# Antiferromagnetic resonance and exchange-enhanced damping

**Student:** Which premises fix the resonance of an antiferromagnet?

**Lecturer:** Two sublattices with unit vectors $\mathbf m_1,\mathbf m_2$ and equal magnetisations of fixed length $M$, each uniform in space. At $T=0$ we take both as saturated. Begin with an easy axis $z$ and a field $H\ge 0$ along it. The energy density divided by $\mu_0M$ is

$$u=H_E\,\mathbf m_1\cdot\mathbf m_2-\tfrac12H_A(m_{1z}^2+m_{2z}^2)-H(m_{1z}+m_{2z}),$$

with $H_E,H_A>0$. The effective fields are $\mathbf H_i=-\partial u/\partial\mathbf m_i$. The motion obeys the Landau-Lifshitz-Gilbert equation

$$\dot{\mathbf m}_i=-\Gamma\,\mathbf m_i\times\mathbf H_i+\alpha\,\mathbf m_i\times\dot{\mathbf m}_i,\qquad \Gamma=\gamma\mu_0,\quad\gamma>0,\quad\alpha>0.$$

## The easy-axis modes

**Student:** Two coupled vector equations are nonlinear. Where do frequencies come from?

**Lecturer:** From small deviations around $\mathbf m_1=\hat z$, $\mathbf m_2=-\hat z$. Put $\psi_i=m_{ix}+im_{iy}$. To first order $m_{1z}=1$ and $m_{2z}=-1$, so the longitudinal fields are

$$H_{1z}=H_E+H_A+H,\qquad H_{2z}=-(H_E+H_A)+H,$$

and the transverse fields are $-H_E\psi_2$ and $-H_E\psi_1$. The transverse part of $\mathbf m\times\mathbf H$ is $\hat z\times(m_z\mathbf h_\perp-H_z\mathbf m_\perp)$, and $\hat z\times$ acts on a complex amplitude as multiplication by $i$. Write $B=H_E+H_A$. Then

$$(1-i\alpha)\dot\psi_1=i\Gamma[(B+H)\psi_1+H_E\psi_2],$$
$$(1+i\alpha)\dot\psi_2=-i\Gamma[H_E\psi_1+(B-H)\psi_2].$$

The damping terms differ in sign because $m_{1z}$ and $m_{2z}$ do.

**Student:** Drop $\alpha$ for now.

**Lecturer:** With $\psi_i\propto e^{i\omega t}$ and $\alpha=0$, a nonzero solution requires

$$[\omega-\Gamma(B+H)][\omega+\Gamma(B-H)]+\Gamma^2H_E^2=0.$$

Expanding gives $(\omega-\Gamma H)^2=\Gamma^2(B^2-H_E^2)$. Since $B^2-H_E^2=H_A(2H_E+H_A)$,

$$\omega_\pm=\Gamma(H\pm H_0),\qquad H_0=\sqrt{H_A(2H_E+H_A)}.$$

**Student:** One of your frequencies is negative. Is that allowed?

**Lecturer:** Its sign is the sense of rotation. For $H<H_0$, $\omega_+>0$ turns counterclockwise seen from $+z$, and $\omega_-<0$ turns clockwise. The positive frequencies are therefore

$$|\omega_\pm|=\gamma\mu_0\left[\sqrt{H_A(2H_E+H_A)}\pm H\right],$$

with opposite circular polarisations.

**Student:** The lower one vanishes at $H=H_0$. Why should that be an instability and not just a slow mode?

**Lecturer:** Expand the energy. Using $m_{1z}=1-\tfrac12|\psi_1|^2$ and $m_{2z}=-1+\tfrac12|\psi_2|^2$ to second order,

$$u_2=\tfrac12(B+H)|\psi_1|^2+\tfrac12(B-H)|\psi_2|^2+H_E\,\mathrm{Re}(\psi_1^*\psi_2).$$

This form is positive definite when $B+H>0$ and $(B+H)(B-H)-H_E^2=H_0^2-H^2>0$. For $H>H_0$ some deviation lowers the energy, so the collinear state is no longer a minimum. Thus $H_0$ is its spin-flop instability field, meaning the limit of local stability.

## Damping

**Student:** I would expect the relative damping to be $\alpha$. Why should exchange matter, if it conserves the total moment?

**Lecturer:** Restore $\alpha$ in the determinant:

$$(1+\alpha^2)\omega^2-2\Gamma(H+i\alpha B)\omega-\Gamma^2(H_0^2-H^2)=0.$$

At $H=0$ the roots are

$$\omega=\Gamma\,\frac{i\alpha B\pm\sqrt{(1+\alpha^2)H_0^2-\alpha^2B^2}}{1+\alpha^2}.$$

The radicand equals $H_0^2-\alpha^2H_E^2$, so the motion oscillates if $\alpha H_E<H_0$. Because $e^{i\omega t}$ has modulus $e^{-t\,\mathrm{Im}\,\omega}$, the amplitude decays at the rate

$$\kappa=\frac{\alpha\gamma\mu_0(H_E+H_A)}{1+\alpha^2},$$

which is $\alpha\gamma\mu_0(H_E+H_A)$ to first order in $\alpha$.

**Student:** And with a field?

**Lecturer:** Solve the quadratic to first order in $\alpha$ at fixed $H<H_0$. The square root becomes $\sqrt{H_0^2+2i\alpha BH}=H_0+i\alpha BH/H_0$, hence

$$\omega_\pm=\Gamma(H\pm H_0)+i\alpha\Gamma B\left(1\pm\frac{H}{H_0}\right).$$

Both modes have the same relative decay rate,

$$\frac{\kappa_\pm}{|\omega_\pm|}=\alpha\,\frac{H_E+H_A}{\sqrt{H_A(2H_E+H_A)}}.$$

Setting $H_E=0$ returns your $\alpha$. For $H_E>0$ the fraction exceeds 1, since $B^2=H_0^2+H_E^2$. At $H=0$ and to first order in $\alpha$, exchange raises the decay rate from $\alpha\Gamma H_A$ to $\alpha\Gamma B$, and the frequency from $\Gamma H_A$ to $\Gamma H_0$.

## The canted easy-plane system

**Student:** Suppose the spins lie in a plane and are canted. Your circular modes cannot simply carry over.

**Lecturer:** We need a new energy. Let $z$ be the hard axis, $x$ an easy direction in the plane, and $H\ge0$ point along $y$. Keep fixed, equal sublattice lengths as a premise, and take

$$\begin{aligned}u={}&H_E\,\mathbf m_1\cdot\mathbf m_2-H_D\,\hat z\cdot(\mathbf m_1\times\mathbf m_2)+\tfrac12H_P(m_{1z}^2+m_{2z}^2)\\&-\tfrac12H_a(m_{1x}^2+m_{2x}^2)-H(m_{1y}+m_{2y}).\end{aligned}$$

Here $H_D>0$ is the Dzyaloshinskii-Moriya field, $H_P>0$ the hard-axis field and $H_a>0$ the in-plane anisotropy field.

The static spins are $(\pm\cos\delta,\sin\delta,0)$, with the upper sign for $\mathbf m_1$. Then

$$u_0=-H_E\cos2\delta-H_D\sin2\delta-H_a\cos^2\delta-2H\sin\delta,$$

and $du_0/d\delta=0$ gives

$$(2H_E+H_a)\sin2\delta=2H_D\cos2\delta+2H\cos\delta.$$

Let $H$ and $H_D$ be of order $\varepsilon H_E$, let $H_P$ and $H_a$ be of order $\varepsilon^2H_E$, and keep the leading order in $\varepsilon$. Then $\delta=(H+H_D)/(2H_E)$.

**Student:** Which coordinates replace $\psi$?

**Lecturer:** The azimuth $\varphi_i$ and $z_i=m_{iz}$. A rotation about $z$ changes $\mathbf m$ by $\hat z\times\mathbf m\,d\varphi$, so $\partial u/\partial\varphi=-\hat z\cdot(\mathbf m\times\mathbf H)$. Likewise, with $\rho=\sqrt{1-z^2}$ and azimuthal unit vector $\mathbf e_\varphi$, $\partial\mathbf m/\partial z=-(\mathbf e_\varphi\times\mathbf m)/\rho$. Projecting the undamped equation on $\hat z$ and $\mathbf e_\varphi$ yields

$$\dot z_i=\Gamma\frac{\partial u}{\partial\varphi_i},\qquad \dot\varphi_i=-\Gamma\frac{\partial u}{\partial z_i}.$$

**Student:** That is still four coupled variables.

**Lecturer:** Symmetry separates them. Write $\varphi_1=\delta+a_1$ and $\varphi_2=\pi-\delta+a_2$. The energy is unchanged when both $z_i$ change sign, so no quadratic term mixes $a$ with $z$. It is also unchanged under $(a_1,a_2,z_1,z_2)\to(-a_2,-a_1,z_2,z_1)$, so the two diagonal second derivatives are equal in each block. The normal modes are thus in phase or in antiphase.

In phase, $a_1=a_2=a$ and $z_1=z_2=z$. Substitution gives $u_2=Qa^2+Pz^2$ with

$$Q=H_a\cos2\delta+H\sin\delta,$$
$$P=2H_E\cos^2\delta+H_D\sin2\delta+H_P+H_a\cos^2\delta+H\sin\delta.$$

Each spin receives half of the derivative of $u_2$, so $\dot a=-\Gamma Pz$ and $\dot z=\Gamma Qa$. Therefore $\omega^2=\Gamma^2PQ$. At leading order $P=2H_E$ and $Q=H_a+H(H+H_D)/(2H_E)$, which gives

$$\boxed{\omega_{\rm low}^2=(\gamma\mu_0)^2\left[H(H+H_D)+2H_EH_a\right]}$$

**Student:** You called it low before computing the other one.

**Lecturer:** Then compute it. In antiphase, $a_1=-a_2=b$ and $z_1=-z_2=z$, so $u_2=Q'b^2+P'z^2$ with

$$Q'=(2H_E+H_a)\cos2\delta+2H_D\sin2\delta+H\sin\delta,$$
$$P'=-2H_E\sin^2\delta+H_D\sin2\delta+H_P+H_a\cos^2\delta+H\sin\delta.$$

The leading order of $P'Q'$ gives

$$\omega_{\rm high}^2=\Gamma^2[H_D(H+H_D)+2H_E(H_P+H_a)].$$

Subtracting the two results, the names are right if $H^2<H_D^2+2H_EH_P$.

**Student:** Does the low mode also suffer the enhanced damping?

**Lecturer:** For a spin in the plane, $\mathbf m\times\dot{\mathbf m}=\dot\varphi\,\hat z-\dot z\,\mathbf e_\varphi$. Hence

$$\dot a=-\Gamma Pz-\alpha\dot z,\qquad\dot z=\Gamma Qa+\alpha\dot a.$$

Insert $e^{\lambda t}$ and eliminate $a$ and $z$:

$$(1+\alpha^2)\lambda^2+\alpha\Gamma(P+Q)\lambda+\Gamma^2PQ=0.$$

When the roots are complex, their real part is $-\alpha\Gamma(P+Q)/[2(1+\alpha^2)]$. At leading order in $\varepsilon$ and first order in $\alpha$, $P+Q=2H_E$, so the amplitude decay rate is

$$\kappa_{\rm low}=\alpha\gamma\mu_0H_E.$$

The roots are complex if $\alpha|P-Q|<2\sqrt{PQ}$, which at leading order reads $\alpha\Gamma H_E<\omega_{\rm low}$.

## Numerical illustration: hematite above the Morin transition

**Student:** Put in numbers for hematite above its Morin transition.

**Lecturer:** We represent it by the canted easy-plane model, with fixed sublattice lengths at the chosen temperature. The parameters are assumed: $\mu_0H_E$ = 1000 T, $\mu_0H_D$ = 2 T, $\mu_0H_P$ = 0.02 T, $\mu_0H_a$ = 5 × 10⁻⁵ T, $\alpha$ = 10⁻⁵ and $g$ = 2, with $\gamma=g\mu_B/\hbar$. The applied field is $\mu_0H$ = 0.1 T.

The canting angle is $\delta$ = 0.00105 rad. The two terms in the low-mode bracket, multiplied by $\mu_0^2$, are

- $\mu_0^2H(H+H_D)$ = 0.210 T²,
- $2\mu_0^2H_EH_a$ = 0.100 T².

Their sum gives

$$f_{\rm low}=\frac{\gamma}{2\pi}\sqrt{\mu_0^2H(H+H_D)+2\mu_0^2H_EH_a},$$

which is 15.6 GHz. The other mode lies at 186 GHz, so the label "low" holds here.

The low-mode frequency rises with field from 8.85 GHz at $H=0$, whereas without in-plane anisotropy it starts from zero and approaches the full curve as the field grows. The curves show the leading-order, undamped $f_{\rm low}$ against $\mu_0H$ for $\mu_0H_a$ = 5 × 10⁻⁵ T and for $H_a=0$, with $\mu_0H_E$ = 1000 T, $\mu_0H_D$ = 2 T and $g$ = 2 held fixed.

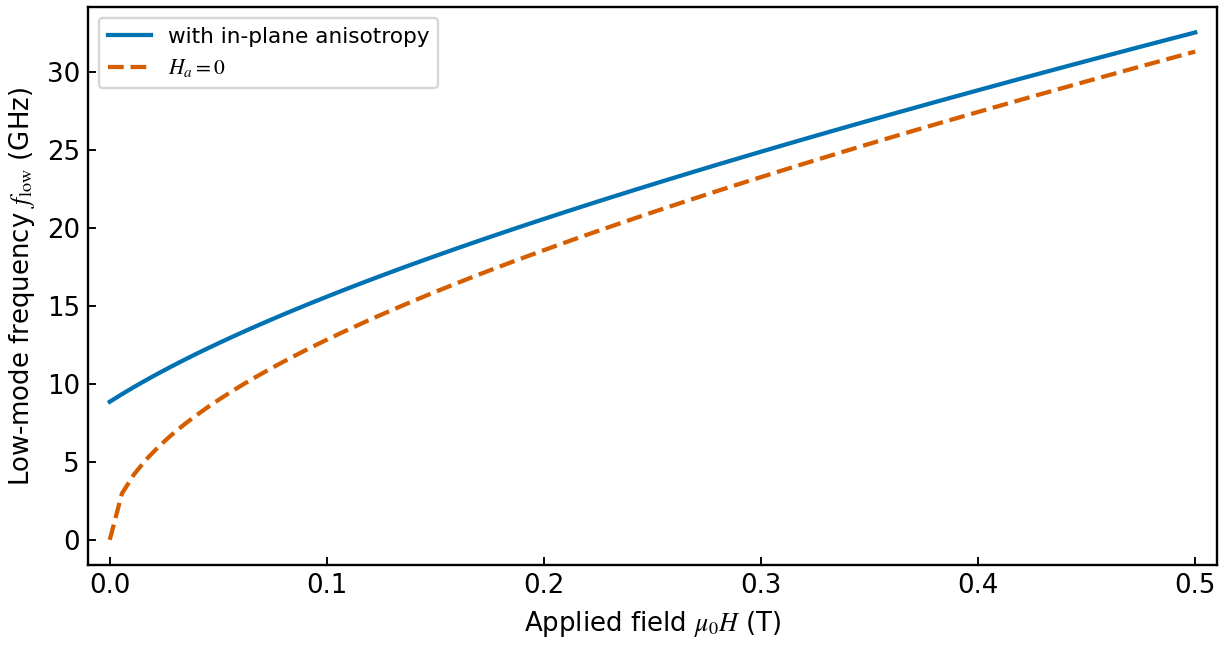

**Student:** And the damping, with such a small $\alpha$?

**Lecturer:** The amplitude decay rate is $\kappa_{\rm low}$ = 1.76 × 10⁹ s⁻¹, and the amplitude falls by a factor $e$ in 0.569 ns. The ratio $\kappa_{\rm low}/\omega_{\rm low}$ is 0.0180, which is 1800 times $\alpha$. These values belong to the model with its assumed parameters: its low mode oscillates at 15.6 GHz, with a relative decay rate enhanced by exchange.